# How much does the quencher matter, and where?

In a chemically amplified photoresist, light creates acid, and the acid density $H$ falls from the centre of a bright line towards the dark. The resist also contains a base, the quencher, spread uniformly with density $Q$. Each quencher molecule removes one acid, leaving $H-Q$. We want the relative slope of what remains, because it sets how far the printed edge moves when the acid threshold changes by one percent. These curves come from a model with typical round parameters, with neutralization complete and no diffusion.

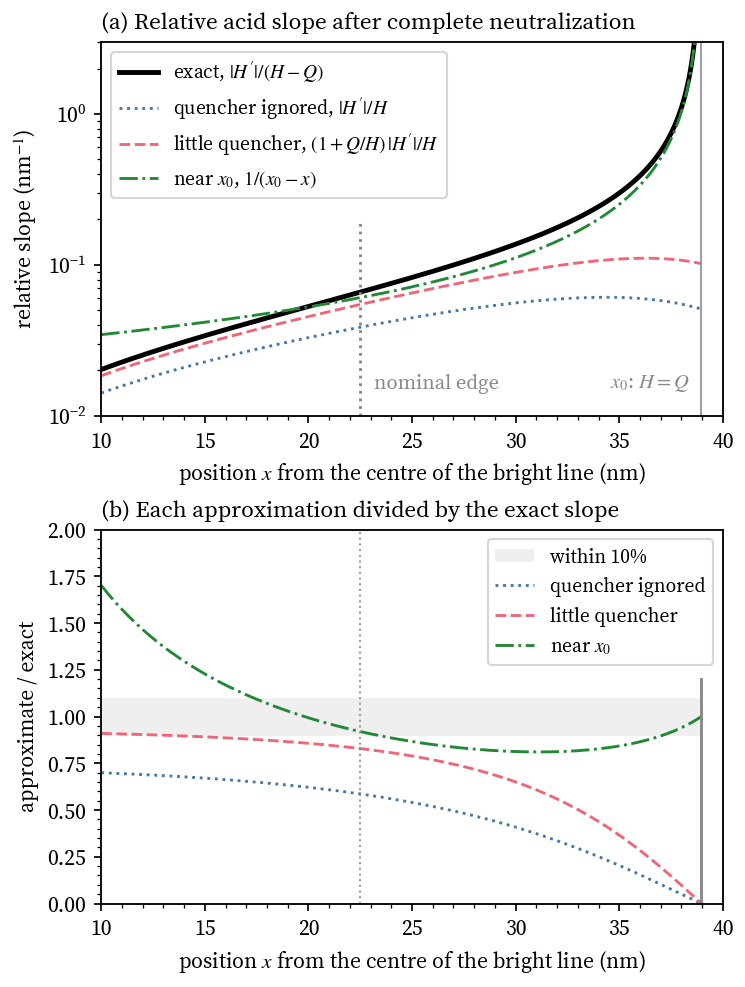

Start in the lower panel, with the blue dotted curve. It ignores the quencher, and its height equals $1-Q/H$, the fraction of acid that survives. Follow it to the vertical line at the nominal edge and take the reciprocal of what you read. That is the quencher's gain in relative slope, about 1.7. The absolute slope hasn't changed at all: the same drop per nanometre is being compared with less acid.

Now look for the place where blue enters the grey 10% band. There is none. To get in, the quencher would have to take less than a tenth of the acid. Even at the line centre, just outside the plot, it takes 28%. So in this line the quencher is nowhere a small detail.

Does a first-order correction rescue us? That's the salmon dashed curve. Its shortfall from one is the square of blue's shortfall, since $(1+Q/H)(1-Q/H)=1-(Q/H)^2$. Ten percent accuracy therefore allows just under a third of the acid to be neutralized. Salmon drops out of the band near 13 nm, well before the edge.

The green curve uses a single length: the distance to $x_0$, where the acid runs out. At the nominal edge that distance is about 16.5 nm, giving a slope of $1/16.5\approx0.06\ \mathrm{nm^{-1}}$. Green lies inside the band there, but look at how it gets there: it is passing through on its way down. It sags, turns, and comes back into the band only about 2 nm before $x_0$. That last stretch is where the approximation is accurate for its proper reason. Still, from about 16 nm outwards it is never wrong by more than a fifth, so it makes a good estimate to carry in your head.

In the upper panel, the black curve shoots up at the right. Give that part little weight. The acid there is vanishing, and in a real bake diffusion would blur those last few nanometres. The number to take home is the gain at the edge: a one-percent threshold change moves it by about 0.15 nm, instead of 0.26 nm without quencher.